## Appendix: Mean square displacement of an exciton under white-noise dephasing

**Model and conventions.** One Frenkel exciton moves on an infinite chain of identical molecules with spacing $a$. The state $|n\rangle$ has molecule $n$ excited, and $x=a\sum_n n|n\rangle\langle n|$. Energies are counted from the mean excitation energy of a molecule. The coupling is

$$H=J\sum_n\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big),$$

with $J$ real and constant. Recombination is left out. The density matrix averaged over the noise has elements $\rho_{mn}=\langle m|\rho|n\rangle$, and the exciton starts on site 0, so that $\rho_{mn}(0)=\delta_{m0}\delta_{n0}$.

The site energies fluctuate by $\epsilon_n(t)$, a Gaussian noise of zero mean with

$$\overline{\epsilon_m(t)\,\epsilon_n(t')}=\hbar^2\Gamma\,\delta_{mn}\,\delta(t-t').$$

The delta function is understood as the limit of a symmetric correlation function of vanishing width.

### Problem 1. From noise to damping

Show that the noise damps every intersite coherence at the rate $\Gamma$, and write the equation of motion of $\rho$.

**Solution.** Take $J=0$ first. Each site amplitude acquires the phase factor $e^{-i\theta_n}$ with $\theta_n=\hbar^{-1}\int_0^t\epsilon_n\,dt'$. The variance of $\theta_n$ is $\Gamma t$. For $m\neq n$ the two phases are independent, so $\theta_m-\theta_n$ is Gaussian with variance $2\Gamma t$, and

$$\overline{e^{-i(\theta_m-\theta_n)}}=e^{-2\Gamma t/2}=e^{-\Gamma t}.$$

For $m=n$ the phases cancel and the population is unchanged.

Now let $J\neq0$ and consider a short step $\delta t$. The noise in this step is independent of the state at its beginning, so its average multiplies $\rho_{mn}$ by $1-\Gamma\,\delta t$ for $m\ne n$. The coupling adds $-(i/\hbar)[H,\rho]_{mn}\,\delta t$. Terms of first order in both the coupling and the noise phase average to zero, and the remaining mixed terms are of order $\delta t^2$. Hence

$$\dot\rho_{mn}=-\frac{iJ}{\hbar}\big(\rho_{m+1,n}+\rho_{m-1,n}-\rho_{m,n+1}-\rho_{m,n-1}\big)-\Gamma(1-\delta_{mn})\rho_{mn}.$$

### Problem 2. The second moment and the bond currents

Let $p_n=\rho_{nn}$ and $M=\sum_n n^2p_n$, so that $\langle x^2\rangle=a^2M$. Express $\dot M$ through the nearest-neighbour coherences.

**Solution.** Define the real quantity

$$j_n=i(\rho_{n+1,n}-\rho_{n,n+1})=-2\,\mathrm{Im}\,\rho_{n+1,n}.$$

The diagonal part of the equation of motion becomes a continuity equation,

$$\dot p_n=\frac{J}{\hbar}\,(j_{n-1}-j_n),$$

in which $Jj_n/\hbar$ is the probability current from site $n$ to site $n+1$. Multiply by $n^2$, sum, and shift the index in the first term:

$$\dot M=\frac{J}{\hbar}\sum_n\big[(n+1)^2-n^2\big]j_n=\frac{J}{\hbar}S,\qquad S=\sum_n(2n+1)j_n.$$

The shift leaves no boundary term. The generator of the motion is bounded, and each of its applications changes one index by at most one step. An element $\rho_{mn}$ therefore first appears at order $|m|+|n|$ of the exponential series in $t$, and the remainder of that series falls faster than any power of $|m|+|n|$.

### Problem 3. Closing the equations

Find the equation of motion of $S$, and show that coherences between second neighbours do not contribute to it.

**Solution.** With $r_n=\mathrm{Re}\,\rho_{n+2,n}$, the equation for $\rho_{n+1,n}$ gives

$$\dot j_n=-\Gamma j_n+\frac{2J}{\hbar}\big(p_n-p_{n+1}+r_n-r_{n-1}\big).$$

Multiply by $2n+1$ and sum. The populations give

$$\sum_n(2n+1)(p_n-p_{n+1})=\sum_n\big[(2n+1)-(2n-1)\big]p_n=2,$$

because $\sum_n p_n=1$. The second-neighbour terms give

$$\sum_n(2n+1)(r_n-r_{n-1})=\sum_n\big[(2n+1)-(2n+3)\big]r_n=-2\sum_n r_n.$$

To evaluate the last sum, define $C_d=\sum_n\rho_{n+d,n}$. In $\dot C_d$ the four coupling terms sum to $C_{d+1}+C_{d-1}-C_{d-1}-C_{d+1}=0$. For $d\neq0$ this leaves $\dot C_d=-\Gamma C_d$. The localised start has $C_d(0)=0$, so $C_d(t)=0$ for all $d\neq0$. In particular $\sum_n r_n=\mathrm{Re}\,C_2=0$, and

$$\dot S=-\Gamma S+\frac{4J}{\hbar}.$$

The mean position follows from the same argument. Its derivative is $a(J/\hbar)\sum_n j_n=-2a(J/\hbar)\,\mathrm{Im}\,C_1=0$, so $\langle x\rangle=0$ and $\langle x^2\rangle$ is also the variance.

### Problem 4. The mean square displacement

Solve for $\langle x^2\rangle$.

**Solution.** The start has no coherences, so $S(0)=0$ and

$$S(t)=\frac{4J}{\hbar\Gamma}\big(1-e^{-\Gamma t}\big).$$

Since $M(0)=0$, integrating $\dot M=JS/\hbar$ and multiplying by $a^2$ gives

$$\boxed{\;\langle x^2\rangle=\frac{4J^2a^2}{\hbar^2\Gamma}\left[t-\frac{1-e^{-\Gamma t}}{\Gamma}\right]\;}$$

The sign of $J$ drops out.

### Problem 5. Ballistic and diffusive limits

Find the forms for $\Gamma t\ll1$ and $\Gamma t\gg1$, the diffusion coefficient $D$, and the displacement at $t=1/\Gamma$.

**Solution.** For small $\Gamma t$, the expansion $1-e^{-\Gamma t}=\Gamma t-\Gamma^2t^2/2+\dots$ turns the bracket into $\Gamma t^2/2$, so

$$\langle x^2\rangle\to\frac{2J^2a^2t^2}{\hbar^2}.$$

This is ballistic motion with the root-mean-square velocity $\sqrt2\,|J|a/\hbar$, and it does not depend on $\Gamma$.

For large $\Gamma t$ the exponential vanishes and $\langle x^2\rangle\to2D(t-1/\Gamma)$. In one dimension $D$ is defined by $\langle x^2\rangle/(2t)\to D$, which gives

$$D=\frac{2J^2a^2}{\hbar^2\Gamma}.$$

The slope at any time is $\tfrac12\,d\langle x^2\rangle/dt=D(1-e^{-\Gamma t})$, so $1/\Gamma$ is the time constant of the crossover. At $t=1/\Gamma$ the bracket equals $e^{-1}/\Gamma$, and

$$\sqrt{\langle x^2\rangle}=\frac{2|J|a}{\hbar\Gamma}\,e^{-1/2}.$$

### Problem 6. A model cyanine J-aggregate at room temperature

Model a cyanine J-aggregate at 300 K as a chain with the assumed parameters $J=$ −60 meV, $\hbar\Gamma=$ 30 meV and $a=$ 1 nm. The negative $J$ puts the state of wavenumber $k=0$ at the lower edge of the band $E_k=2J\cos k$, with $k$ in units of $1/a$. Find the crossover time, the diffusion coefficient and the spreading up to 2000 fs. Then determine what role the temperature plays in the result.

**Solution.** The crossover time is $1/\Gamma=$ 21.9 fs, at which the root-mean-square displacement is 2.43 nm. The diffusion coefficient is

$D=2J^2a^2/(\hbar^2\Gamma)=$ 3.65 cm²/s.

The table compares the full result with its two limiting laws.

| $t$ (fs) | $\langle x^2\rangle$ (nm²) | $2J^2a^2t^2/\hbar^2$ (nm²) | $2Dt$ (nm²) |
|---|---|---|---|
| 2 | 0.0645 | 0.0665 | 1.46 |
| 20 | 5.02 | 6.65 | 14.6 |
| 200 | 130 | 665 | 146 |
| 2000 | 1440 | 6.65 × 10⁴ | 1460 |

In the first row the ballistic law lies closer to the full result, and in the last row the diffusive law does. After 2000 fs the root-mean-square displacement is 38.0 nm, or 38.0 molecular spacings.

At what times can one of the limiting laws stand in for the full result? The plot shows $\langle x^2\rangle$ and both laws against $t$ on logarithmic axes, with $J=$ −60 meV, $\hbar\Gamma=$ 30 meV and $a=$ 1 nm held fixed. The full result follows the ballistic law well before $1/\Gamma$ and the diffusive law well after it, and around the crossover it runs visibly below both.

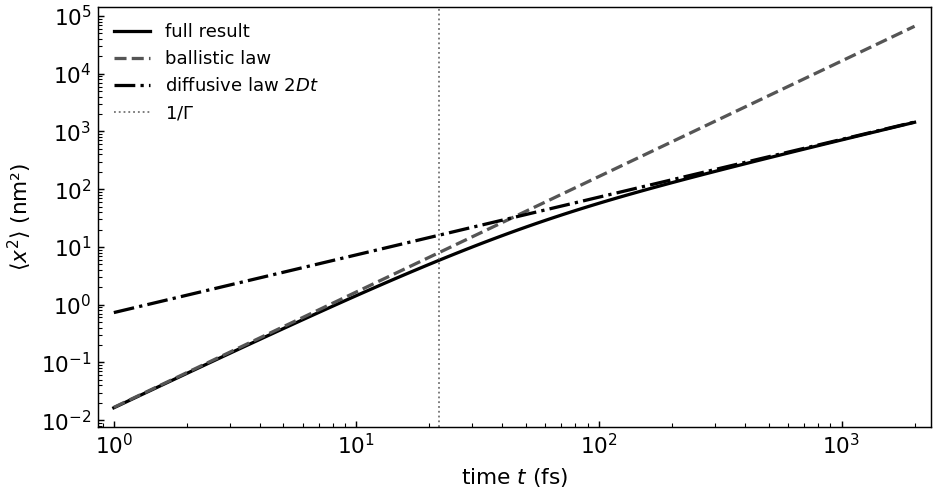

The equation of motion contains no temperature. The 300 K of the setting enters through the value of $\Gamma$, which is assumed here. The occupation of the band shows what this implies. The probability density in $k$ is

$$\frac{1}{2\pi}\sum_d C_d\,e^{-ikd}=\frac{1}{2\pi},$$

because $C_0=1$ and all other $C_d$ vanish. The exciton thus occupies the whole band uniformly, and its mean energy $\langle H\rangle=2J\,\mathrm{Re}\,C_1$ stays at zero, the band centre. A canonical distribution over the same band would have the mean energy

$$\langle E\rangle_T=\frac{\int_0^{\pi}2J\cos k\;e^{-2J\cos k/k_BT}\,dk}{\int_0^{\pi}e^{-2J\cos k/k_BT}\,dk}=-2|J|\,\frac{I_1(z)}{I_0(z)},\qquad z=\frac{2|J|}{k_BT},$$

where $I_0$ and $I_1$ are modified Bessel functions. For the model chain this is −106 meV, which lies below the band centre by more than $k_BT=$ 25.9 meV. The values of $D$ and $\langle x^2\rangle$ found here therefore describe an exciton spread uniformly over the band by its localised start, not one in thermal equilibrium at 300 K.